# Hess sum rule for the two half-reactions of an oxide deposition cycle

A cycle of atomic layer deposition of hafnia has two half-reactions. In the metal pulse (A), $\mathrm{HfCl_4}$ reacts with surface hydroxyls and loses $x$ of its four ligands as HCl. In the water pulse (B), the remaining ligands leave and the hydroxyls are restored. In steady cycling the two enthalpies, per Hf deposited, add up to the enthalpy of

$$\mathrm{HfCl_4(g)+2\,H_2O(g)\to HfO_2(s)+4\,HCl(g)}\tag{1}$$

for any $x$. The value of $x$ affects how the heat is divided between the pulses.

## Premises and conventions

- Reactants and products are at one temperature and pressure, the gases are ideal, and no work other than volume work is done. The heat released is then $-\Delta H$.
- Enthalpies are per mole of metal deposited. Each half-reaction runs from the purged surface before its pulse to the purged surface after it, and amounts of gas are net amounts.
- The solid exchanges no gases other than the precursor, water and the protonated ligand, here HCl.
- **Steady cycling** means that a full cycle returns the surface to its previous composition and structure, on top of one more formula unit of oxide per metal atom.
- The buried oxide contains no ligand and no hydrogen, and it is in the same state for every $x$.

## A model with one surface cell

The model surface is a periodic array of identical cells, each taking up one Hf atom per cycle. Bonds may join neighbouring cells, and all counts are per cell. Each Hf forms four bonds, each O two, and each H or Cl one. A cell starts with $x=1$, 2 or 3 hydroxyls, and the arriving molecule reacts with all of them.

The enthalpy relative to free atoms is minus the sum of the bond enthalpies, plus a repulsion $u$ for each pair of Cl atoms on the same surface Hf. The six parameters are assumed round values, so the numerical results belong to the model and are not data for hafnia.

| Parameter | Meaning | Assumed value (kJ/mol) |
|---|---|---|
| $D_\mathrm{HfCl}$ | Hf–Cl bond, in the gas or on the surface | 490 |
| $D_\mathrm{HfO}$ | Hf–O bond, in the oxide or on the surface | 570 |
| $D_\mathrm{HCl}$ | H–Cl bond | 430 |
| $D_w$ | O–H bond in water | 460 |
| $D_s$ | O–H bond in a surface hydroxyl | 450 |
| $u$ | repulsion per surface Cl pair | 5 |

Define the combinations

$$\varepsilon=D_\mathrm{HfCl}+D_w-D_\mathrm{HfO}-D_\mathrm{HCl},\qquad \delta=D_s-D_w .$$

The cycle is built from three steps. Apart from the repulsion, the enthalpy of each is that of the bonds broken minus that of the bonds formed.

| Step | Reaction | Net bonds broken | Net bonds formed | Enthalpy |
|---|---|---|---|---|
| Exchange | Hf–OH + Cl–Hf → Hf–O–Hf + HCl | Hf–Cl, surface O–H | Hf–O, H–Cl | $\varepsilon+\delta$ |
| Hydrolysis | Hf–Cl + H₂O → Hf–OH + HCl | Hf–Cl, two water O–H | Hf–O, surface O–H, H–Cl | $\varepsilon-\delta$ |
| Condensation | 2 Hf–OH → Hf–O–Hf + H₂O | two surface O–H | two water O–H | $2\delta$ |

## Solution in closed form

**Metal pulse.** There are $x$ exchanges. They leave $4-x$ chlorine atoms on the new Hf, which form $P(x)=(4-x)(3-x)/2$ pairs. Hence

$$\Delta H_A=x\varepsilon+x\delta+uP(x).\tag{2}$$

**Water pulse.** There are $4-x$ hydrolyses, which remove the repulsion and create $4-x$ hydroxyls. A further $m$ condensations leave $4-x-2m$ hydroxyls. Steady cycling requires this number to equal $x$, so

$$m=2-x .$$

For $x=1$ one pair of hydroxyls condenses, and for $x=2$ none does. For $x=3$ the step runs backwards once: a water molecule opens a Hf–O–Hf bridge into two hydroxyls. In each case the net water uptake is $(4-x)-m=2$, as in reaction (1). The enthalpy is

$$\begin{aligned}\Delta H_B&=(4-x)(\varepsilon-\delta)+2(2-x)\delta-uP(x)\\&=(4-x)\varepsilon-x\delta-uP(x).\end{aligned}\tag{3}$$

**Sum.** The surface term $x\delta+uP(x)$ enters (2) and (3) with opposite signs, so

$$\Delta H_A+\Delta H_B=4\varepsilon .\tag{4}$$

Reaction (1), counted directly, breaks four Hf–Cl bonds and four water O–H bonds and forms four Hf–O bonds and four H–Cl bonds. Its enthalpy is therefore also $4\varepsilon$, which proves the sum rule in the model.

## Numbers

The assumed parameters give $\varepsilon=$ -50 kJ/mol and $\delta=$ -10 kJ/mol. The enthalpy of reaction (1) in the model is -200 kJ/mol.

| $x$ | $\Delta H_A$ (kJ/mol) | $\Delta H_B$ (kJ/mol) | Sum (kJ/mol) | Share of heat in pulse A (%) |
|---|---|---|---|---|
| 1 | -45 | -155 | -200 | 22.5 |
| 2 | -115 | -85 | -200 | 57.5 |
| 3 | -180 | -20 | -200 | 90.0 |

Both pulses release heat in all three rows. Going from $x=1$ to $x=3$ moves 135 kJ/mol of released heat from the water pulse to the metal pulse and leaves the total unchanged.

The two half-reaction enthalpies are compared with their sum as functions of $x$ in the figure, at fixed $\varepsilon=$ -50 kJ/mol, $\delta=$ -10 kJ/mol and $u=$ 5 kJ/mol. The points are the tabulated values, and the curves continue (2) and (3) between the integers as a guide to the eye. As $\Delta H_A$ falls, $\Delta H_B$ rises by the same amount, so the larger share of the heat passes from the water pulse to the metal pulse between $x=1$ and $x=2$ while the sum stays at -200 kJ/mol.

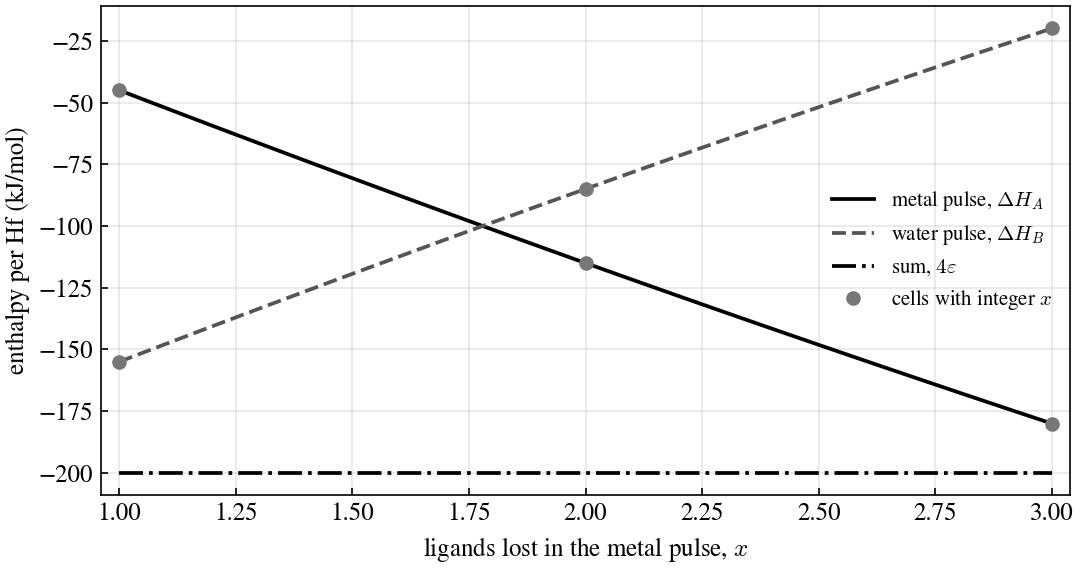

## The general statement

Take a precursor $\mathrm{ML}_n$ whose ligands each leave as HL. Let $S_0$, $S_1$ and $S_2$ denote the whole solid, surface included, before the cycle, between the pulses and after the cycle. Their enthalpies per mole of metal deposited are $H_0$, $H_1$ and $H_2$. The half-reactions are

$$\begin{aligned}\text{A:}\quad&S_0+\mathrm{ML}_n\to S_1+x\,\mathrm{HL},\\\text{B:}\quad&S_1+\tfrac n2\,\mathrm{H_2O}\to S_2+(n-x)\,\mathrm{HL}.\end{aligned}$$

The coefficients in B follow from steady cycling. No ligand accumulates, so $n$ molecules of HL leave per cycle. No hydrogen accumulates, so $n/2$ water molecules are consumed. Their oxygen stays in the solid, which gains one unit of $\mathrm{MO}_{n/2}$.

With $h$ for the molar enthalpy of a gas or of the bulk oxide,

$$\begin{aligned}\Delta H_A&=H_1-H_0+x\,h_\mathrm{HL}-h_{\mathrm{ML}_n},\\\Delta H_B&=H_2-H_1+(n-x)\,h_\mathrm{HL}-\tfrac n2\,h_\mathrm{H_2O}.\end{aligned}\tag{5}$$

On addition $H_1$ cancels, which is Hess's law, and the HL terms combine to $n\,h_\mathrm{HL}$. Since $S_2$ and $S_0$ have the same surface, $H_2-H_0=h_\mathrm{ox}$, the molar enthalpy of the oxide. Thus

$$\Delta H_A+\Delta H_B=h_\mathrm{ox}+n\,h_\mathrm{HL}-h_{\mathrm{ML}_n}-\tfrac n2\,h_\mathrm{H_2O}.\tag{6}$$

The right side is the enthalpy of

$$\mathrm{ML}_n(\mathrm g)+\tfrac n2\,\mathrm{H_2O(g)}\to\mathrm{MO}_{n/2}(\mathrm s)+n\,\mathrm{HL(g)}$$

and contains no $x$. The derivation uses no bond additivity, and $x$ may be a non-integer average over the surface.

## Model and general statement compared

The model is the case $n=4$ with $h_{\mathrm{ML}_n}=-4D_\mathrm{HfCl}$, $h_\mathrm{H_2O}=-2D_w$, $h_\mathrm{HL}=-D_\mathrm{HCl}$ and $h_\mathrm{ox}=-4D_\mathrm{HfO}$. Counting the bonds of the solid gives

$$\begin{aligned}H_1-H_0&=xD_s-xD_\mathrm{HfO}-(4-x)D_\mathrm{HfCl}+uP(x),\\H_2-H_1&=-xD_s-(4-x)D_\mathrm{HfO}+(4-x)D_\mathrm{HfCl}-uP(x).\end{aligned}$$

These add up to $h_\mathrm{ox}$. Inserted in (5) they reproduce (2) and (3), and (6) becomes (4).

The general rule leaves $H_1$ free, so it fixes neither half-reaction separately. In the model even the mean of $x$ does not fix the division. An equal mixture of independent cells with $x=1$ and $x=3$ has mean $x=2$, but its $\Delta H_A$ is -112.5 kJ/mol, higher by $u/2$ than that of a uniform $x=2$ surface. Its $\Delta H_B$ is lower by the same amount, and the sum is again $4\varepsilon$.

## The role of steady cycling

Let a cell start with $x$ hydroxyls and end with $y$. The number of condensations is then $m=(4-x-y)/2$, the water uptake is $2+(y-x)/2$, and

$$\begin{aligned}\Delta H_A+\Delta H_B&=x(\varepsilon+\delta)+(4-x)(\varepsilon-\delta)+2m\delta\\&=4\varepsilon+(x-y)\,\delta .\end{aligned}\tag{7}$$

For $\delta\neq0$, a single cycle of the model obeys the sum rule if and only if $y=x$.

With condensation and its reverse switched off, $m=0$ and $y=4-x$, so a cell that starts with one hydroxyl alternates between one and three. Equation (7) gives -180 kJ/mol for the cycle from one to three and -220 kJ/mol for the cycle back. The two cycles together restore the hydroxyl count, and their mean enthalpy per Hf is -200 kJ/mol, that of reaction (1).